\section*{Self-limited thickness of an oxyhalide passivation layer: a wrong attempt and its repair}

\subsection*{The model sidewall}

Take a model SiGe sidewall in an HBr--O$_2$ plasma, covered by a flat, homogeneous oxyhalide film. The thickness $h$ is measured from the semiconductor to the outer surface of the film, and the wall starts bare, $h(0)=0$. Three independent processes with constant parameters are assumed to change $h$.

\begin{itemize}
\item \emph{Oxidation} turns semiconductor into film at the buried interface. The oxidant has to cross the film, and the growth rate is taken as $r_0e^{-h/l}$, with attenuation length $l$.
\item \emph{Direct deposition} adds oxidised etch products from the plasma to the outer surface. This material crosses no film, and its rate $r_d$ is independent of $h$.
\item \emph{Removal} thins the film at the constant rate $r_s>0$.
\end{itemize}

All rates are film thickness per unit time, and we require $r_0+r_d>r_s$ so that a film starts to grow. The assumed values are $l=1.0$~nm, $r_0=0.20$~nm/s, $r_d=0.08$~nm/s and $r_s=0.05$~nm/s, so every numerical result belongs to the model. We want the thickness after an exposure of $t_p=120$~s.

\subsection*{The formula for oxidation against removal}

First set $r_d=0$, with $r_0>r_s$. The thickness obeys
\begin{equation}
\frac{dh}{dt}=r_0e^{-h/l}-r_s .
\label{eq:oxrate}
\end{equation}

\begin{quote}
\textbf{Predict.} Which change of variable makes this equation linear?
\end{quote}

Put $u=e^{h/l}$. Then $l\,du/dt=u\,dh/dt=r_0-r_su$ with $u(0)=1$. Solving for $u$ and taking the logarithm gives
\begin{equation}
h(t)=l\ln\!\left[\frac{r_0}{r_s}+\left(1-\frac{r_0}{r_s}\right)e^{-r_st/l}\right].
\label{eq:ox}
\end{equation}
The film saturates at $l\ln(r_0/r_s)$, where oxidation has slowed to the removal rate, and the relaxation time is $l/r_s$.

\subsection*{The wrong attempt}

\textbf{The following argument and its answer are wrong.} Look for the first faulty line as you read.

Restore the deposition. On the bare wall the two sources add to a total growth rate
\begin{equation}
R=r_0+r_d=0.280\ \mathrm{nm/s}.
\tag{W1}
\end{equation}
Use this as the prefactor of the growth law, writing $h_w$ for the thickness in this attempt:
\begin{equation}
\frac{dh_w}{dt}=Re^{-h_w/l}-r_s .
\tag{W2}
\end{equation}
This has the form of Eq.~\eqref{eq:oxrate}, so
\begin{equation}
h_w(t)=l\ln\!\left[\frac{R}{r_s}+\left(1-\frac{R}{r_s}\right)e^{-r_st/l}\right].
\tag{W3}
\end{equation}
The wrong answer is $h_w(t_p)=1.72$~nm. With a relaxation time of 20 s, the film would have reached 99.9\% of a plateau at $l\ln(R/r_s)$.

\subsection*{The symptom}

\begin{quote}
\textbf{Predict.} Switch off the oxidation by setting $r_0=0$. Can the thickness still depend on $l$? Can it saturate?
\end{quote}

It can do neither. The length $l$ describes the process that has been switched off, and the two remaining rates are constant, with $r_d>r_s$ for our values. The thickness must be $(r_d-r_s)t$. Yet (W3) gives a plateau at $l\ln(r_d/r_s)=0.470$~nm. A deposited film whose thickness is limited by the attenuation length of an absent oxidant is the symptom.

The same reasoning tests the full problem. Oxidation adds a non-negative amount to the growth rate, so
\begin{equation}
h(t)\ge (r_d-r_s)\,t .
\label{eq:bound}
\end{equation}
At $t_p$ this lower bound is 3.60 nm, which exceeds the wrong answer of 1.72 nm. The curve (W3) falls below the bound at $t=55.7$~s.

\subsection*{The faulty line}

\begin{quote}
\textbf{Predict.} Is the fault in (W1), (W2) or (W3)? Would a check of the initial slope reveal it?
\end{quote}

Line (W1) is the correct growth rate at $h=0$, and (W3) solves (W2). The fault is (W2), which multiplies the direct deposition by $e^{-h/l}$ although its rate does not fall with thickness. At a given $h$, the correct net rate exceeds that of (W2) by
\begin{equation}
\left(r_0e^{-h/l}+r_d-r_s\right)-\left(Re^{-h/l}-r_s\right)=r_d\left(1-e^{-h/l}\right).
\label{eq:missing}
\end{equation}
This term vanishes at $h=0$, so the wrong curve passes a check of the initial slope. At the supposed plateau, however, $e^{-h/l}=r_s/R$, and a film of that thickness is still growing at $r_d(1-r_s/R)=0.0657$~nm/s.

\subsection*{The mended derivation}

\begin{quote}
\textbf{Predict.} If $r_d$ cannot be merged with $r_0$, with which parameter can it be merged?
\end{quote}

It can be merged with $r_s$, since both rates are independent of thickness. Define $q=r_d-r_s$. The balance is
\begin{equation}
\frac{dh}{dt}=r_0e^{-h/l}+q ,
\label{eq:rate}
\end{equation}
and $u=e^{h/l}$ turns it into $l\,du/dt=r_0+qu$. For $q\ne0$ the constant solution is $-r_0/q$ and the homogeneous solution is proportional to $e^{qt/l}$. Imposing $u(0)=1$ gives
\begin{equation}
h(t)=l\ln\!\left[\left(1+\frac{r_0}{q}\right)e^{qt/l}-\frac{r_0}{q}\right].
\label{eq:right}
\end{equation}
This is Eq.~\eqref{eq:ox} with $r_s$ replaced by $r_s-r_d$ and with $r_0$ unchanged.

\begin{quote}
\textbf{Predict.} What happens at long times for negative, zero and positive $q$?
\end{quote}

For $r_d<r_s$ the exponential decays, and the film saturates with
\begin{equation}
h_\infty=l\ln\frac{r_0}{r_s-r_d},\qquad \tau=\frac{l}{r_s-r_d},
\label{eq:plateau}
\end{equation}
where $\tau$ is the relaxation time. For $r_d=r_s$ the equation for $u$ reduces to $l\,du/dt=r_0$, so
\begin{equation}
h(t)=l\ln\!\left(1+\frac{r_0t}{l}\right),
\label{eq:log}
\end{equation}
which grows without bound. For $r_d>r_s$ the exponential grows, and
\begin{equation}
h(t)-qt\;\longrightarrow\; l\ln\!\left(1+\frac{r_0}{q}\right)\qquad (t\to\infty).
\label{eq:linear}
\end{equation}
By Eq.~\eqref{eq:rate}, $h-qt$ is the time integral of the oxidation rate. In this last case the accumulated contribution of oxidation saturates, while the total thickness goes on rising at a rate that tends to $q$. Within the stated premises, the thickness is therefore self-limited if and only if $r_d<r_s$.

\subsection*{The size of the error}

Our sidewall has $q=0.0300$~nm/s, which is positive. Equation~\eqref{eq:right} gives
\begin{equation}
h(t_p)=5.61\ \mathrm{nm}.
\end{equation}
Deposition minus removal supplies 3.60 nm of this. Oxidation supplies 2.01 nm, on the way to its limit of 2.04 nm. The wrong attempt falls short by 3.89 nm, or 69\% of the correct thickness, and the gap grows without bound as the exposure is extended.

Restoring the missing term of Eq.~\eqref{eq:missing} turns the false plateau into steady growth, as the plot of $h(t)$ and $h_w(t)$ shows for $l=1.0$~nm, $r_0=0.20$~nm/s, $r_d=0.08$~nm/s and $r_s=0.05$~nm/s. The two curves leave the bare wall with the same slope, but the wrong one levels off and falls below the lower bound $qt$ at $t=55.7$~s. The correct curve stays above that bound and approaches the parallel line of Eq.~\eqref{eq:linear}, which lies higher by the limiting contribution of oxidation, 2.04~nm.

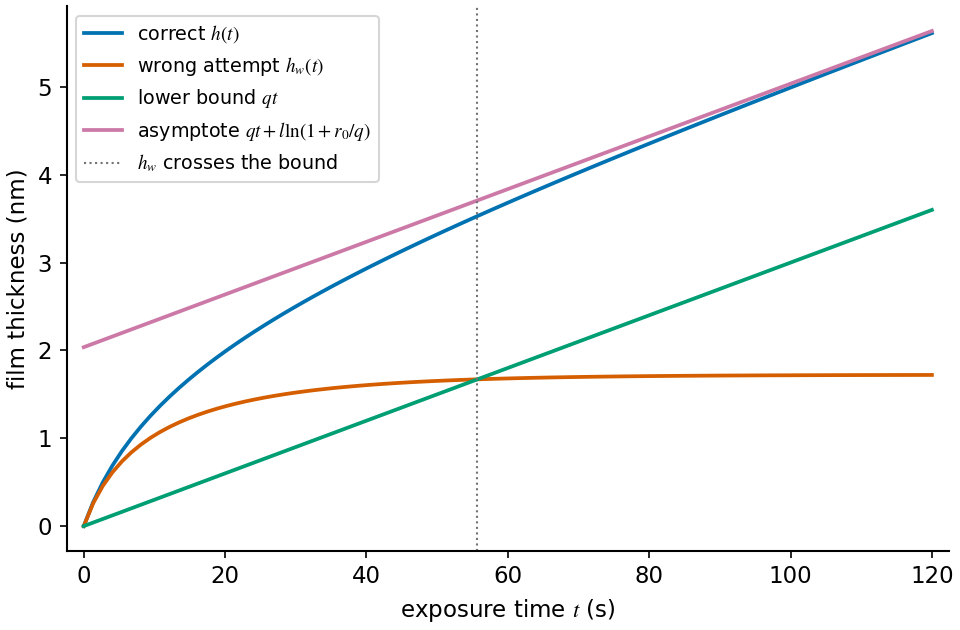

\begin{quote}
\textbf{Predict.} Could a different deposition rate make the wrong attempt overestimate the thickness?
\end{quote}

Let $w=e^{h/l}-e^{h_w/l}$. Subtracting the two linear equations gives $l\,dw/dt=r_d(u-1)-r_sw$ with $w(0)=0$, whence
\begin{equation}
w(t)=\frac{r_d}{l}\int_0^t e^{-r_s(t-t')/l}\,\bigl[u(t')-1\bigr]\,dt' .
\end{equation}
Since $l\,du/dt=(r_0+q)e^{qt/l}$ is positive, $u>1$ for $t>0$. Thus $w>0$, and the attempt underestimates the thickness for every $r_d>0$ and $t>0$.

The table compares the two answers for further assumed deposition rates, with the other parameters unchanged. The shortfall is $1-h_w/h$ at $t_p$, and the row with $r_d=r_s$ uses Eq.~\eqref{eq:log}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r_d$ (nm/s) & $h_w(t_p)$ (nm) & $h(t_p)$ (nm) & shortfall (\%) & $h_\infty$ (nm)\\
\hline
0 & 1.38 & 1.38 & 0 & 1.39\\
0.02 & 1.48 & 1.87 & 21 & 1.90\\
0.04 & 1.57 & 2.66 & 41 & 3.00\\
0.05 & 1.61 & 3.22 & 50 & no plateau\\
0.08 & 1.72 & 5.61 & 69 & no plateau\\
\hline
\end{tabular}
\end{center}

\begin{quote}
\textbf{Predict.} Where a plateau does exist, does the wrong attempt get its relaxation time right?
\end{quote}

For $0<r_d<r_s$ it does not, because $l/r_s$ is shorter than the $\tau$ of Eq.~\eqref{eq:plateau}. At $r_d=0.04$~nm/s the attempt predicts a plateau of 1.57 nm with a relaxation time of 20 s, whereas the model film approaches 3.00 nm with a relaxation time of 100 s.